\section*{Surface potential of charge trapped in resist on a grounded metal}

\subsection*{The question}

Consider a resist layer on a metal film, in which an electron beam has left negative charge. As a model of novolak resist on chromium, take a layer of thickness $h = 500$ nm on a grounded perfect conductor. The trapped charge per area is $Q = -5$ nC/cm$^2$, spread uniformly through the thickness. The relative permittivity of the layer is assumed to be $\varepsilon_r = 3$.

How does the potential of the free surface respond, in sign and size, to each of these changes, made one at a time?

\begin{enumerate}
\item[(a)] The thickness doubles at fixed charge per area, and the charge stays uniform.
\item[(b)] The thickness doubles at fixed charge per volume.
\item[(c)] The same $Q$ sits uniformly in the upper half of the layer.
\item[(d)] A charge-free dielectric film of thickness $t = 100$ nm and assumed relative permittivity 4 is inserted between metal and resist.
\item[(e)] The same film lies on top of the resist instead.
\item[(f)] A sheet of positive charge, $P = 3$ nC/cm$^2$, is added at the free surface.
\item[(g)] A grounded plate is placed parallel to the surface, across a vacuum gap $g = 1$ mm.
\end{enumerate}

\subsection*{The relation behind the answers}

Measure $z$ upward from the conductor, so that the free surface is at $z=h$. Set the potential to zero at $z=0$, and count the field $E$ as positive when it points upward. The premises are:

\begin{itemize}
\item the charge density $\rho(z)$ does not vary laterally, and the layer is wide enough for the field to have a $z$ component alone;
\item the layer is a linear dielectric with uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$;
\item the interfaces carry no dipole layers and no charge beyond what is stated, apart from the charge induced on the conductors;
\item the field above the layer is zero. Change (g) replaces this premise.
\end{itemize}

Apply Gauss's law to a flat box reaching from height $z$ to just above the surface. No flux leaves through the top, so
\begin{equation}
\varepsilon E(z) = -\int_z^h \rho(z')\,dz' .
\end{equation}
The field at a given height is thus set by the charge above that height. Integrating from the conductor to the surface gives
\begin{equation}
V_s = -\int_0^h E(z)\,dz = \frac{1}{\varepsilon}\int_0^h dz\int_z^h \rho(z')\,dz' .
\end{equation}
In the double integral, the charge at $z'$ is counted for every $z$ between 0 and $z'$. Exchanging the order of integration therefore gives it the weight $z'$:
\begin{equation}
V_s = \frac{1}{\varepsilon}\int_0^h \rho(z)\,z\,dz .
\end{equation}
Each charge counts in proportion to its height above the conductor. For nonzero total charge, $V_s = Q\bar z/\varepsilon$, where $\bar z$ is the charge-weighted mean height. Uniform charge has $\bar z = h/2$, so the starting value is
\begin{equation}
V_0 = \frac{Qh}{2\varepsilon} = -0.471\ \mathrm{V}.
\end{equation}

\subsection*{Prediction by reasoning}

\textbf{(a)} The total charge is unchanged and its mean height doubles. The surface becomes twice as negative.

\textbf{(b)} The mean height doubles, and so does the total charge. The surface becomes four times as negative. The thickness dependence is linear or quadratic according to which measure of charge is held fixed.

\textbf{(c)} The mean height rises from $h/2$ to $3h/4$. The potential grows in magnitude by a factor $3/2$, although no charge was added.

\textbf{(d)} All the trapped charge lies above the inserted film, so the film carries the full field due to $Q$. This adds a negative potential step, and the surface becomes more negative.

\textbf{(e)} No charge lies above or inside the film, so the field in it is zero. The new top surface has the same potential as the resist surface had before. The same film thus acts below the charge and has no effect above it.

\textbf{(f)} The positive sheet raises the potential. It sits at height $h$, whereas the trapped charge has mean height $h/2$, so each unit of sheet charge counts twice as much as a unit of trapped charge. Since $P$ exceeds half of $|Q|$, the surface turns positive, even though the net charge is still negative.

\textbf{(g)} The negative surface induces positive charge on the plate, which makes the surface less negative. The size of the effect depends on the capacitance per area of the gap, $\varepsilon_0/g$, compared with that of the layer, $\varepsilon/h$.

\subsection*{Calculation}

For the two thickness changes,
\begin{equation}
V_a = \frac{Q\,(2h)}{2\varepsilon} = 2V_0, \qquad
V_b = \frac{(2Q)(2h)}{2\varepsilon} = 4V_0 .
\end{equation}
In (c) the density is $2Q/h$ in the upper half and zero below:
\begin{equation}
V_c = \frac{1}{\varepsilon}\int_{h/2}^{h}\frac{2Q}{h}\,z\,dz
= \frac{3Qh}{4\varepsilon} = \frac{3}{2}V_0 .
\end{equation}
In (d) the field in the inserted film, of permittivity $\varepsilon_b$, is $-Q/\varepsilon_b$. The field in the resist, at a given distance below its top, is unchanged. Hence
\begin{equation}
V_d = V_0 + \frac{Qt}{\varepsilon_b}, \qquad V_e = V_0 .
\end{equation}
In (f) the sheet contributes its charge times its height, divided by $\varepsilon$:
\begin{equation}
V_f = \frac{h}{\varepsilon}\left(\frac{Q}{2}+P\right).
\end{equation}

In (g) the field in the gap is $V_g/g$, because the plate is at zero potential. Gauss's law now reads
\begin{equation}
\varepsilon E(z) = \frac{\varepsilon_0 V_g}{g} - \int_z^h \rho(z')\,dz' .
\end{equation}
Integrating $-E$ through the layer gives $V_g = V_0 - \varepsilon_0 hV_g/(\varepsilon g)$, and therefore
\begin{equation}
V_g = \frac{V_0}{1+h/(\varepsilon_r g)} .
\end{equation}
The plate shifts the surface potential by $0.0784$ mV.

The values for the model layer are:

\begin{center}
\begin{tabular}{lcc}
\hline
Change & Surface potential (V) & Ratio to $V_0$ \\
\hline
None & $-0.471$ & 1 \\
(a) Double thickness, fixed $Q$ & $-0.941$ & $2.0000$ \\
(b) Double thickness, fixed density & $-1.88$ & $4.0000$ \\
(c) Charge in upper half & $-0.706$ & $1.5000$ \\
(d) Film below resist & $-0.612$ & $1.3000$ \\
(e) Film above resist & $-0.471$ & $1.0000$ \\
(f) Positive surface sheet & $0.0941$ & $-0.2000$ \\
(g) Grounded plate above & $-0.471$ & $0.9998$ \\
\hline
\end{tabular}
\end{center}

The signs and factors agree with the reasoning. A negative ratio means that the surface potential has changed sign.

Change (f) also shows what a reading of surface potential leaves open. The potential vanishes at $P=-Q/2$, here $2.50$ nC/cm$^2$, while a net charge $Q/2$ remains in the layer and its surface. Zero surface potential therefore does not imply zero net charge: it means that the first moment of the charge, measured from the conductor, is zero.

Integrating $-E$ from the conductor only up to height $z$ gives the potential $V(z)$ inside the layer, plotted for three values of the sheet charge $P$ with $Q = -5$ nC/cm$^2$, $h = 500$ nm and $\varepsilon_r = 3$ held fixed. At $P=-Q/2$ the potential is negative throughout the interior and returns to zero at the surface. At $P = 3$ nC/cm$^2$ it is still negative in the lower part of the layer, but crosses zero below the surface and ends positive.

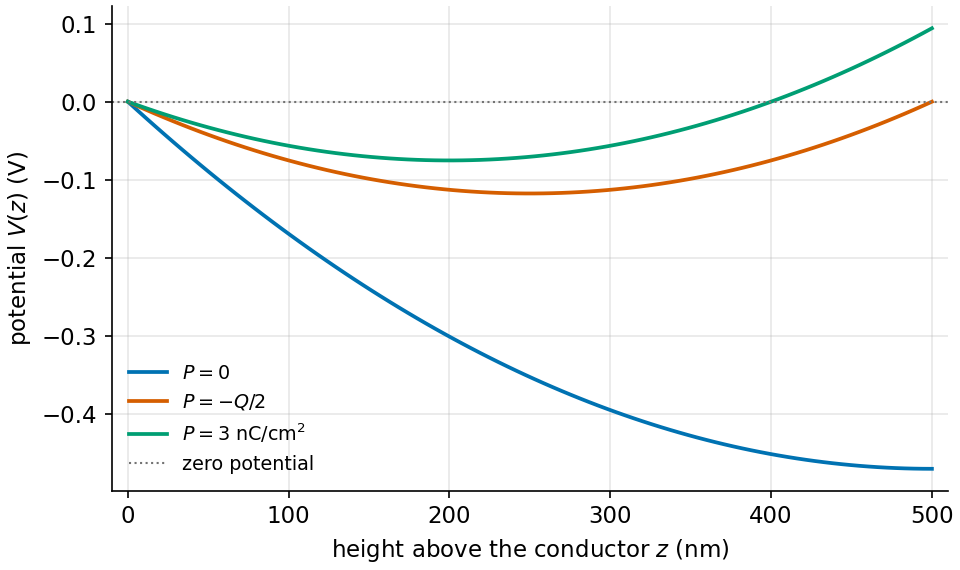

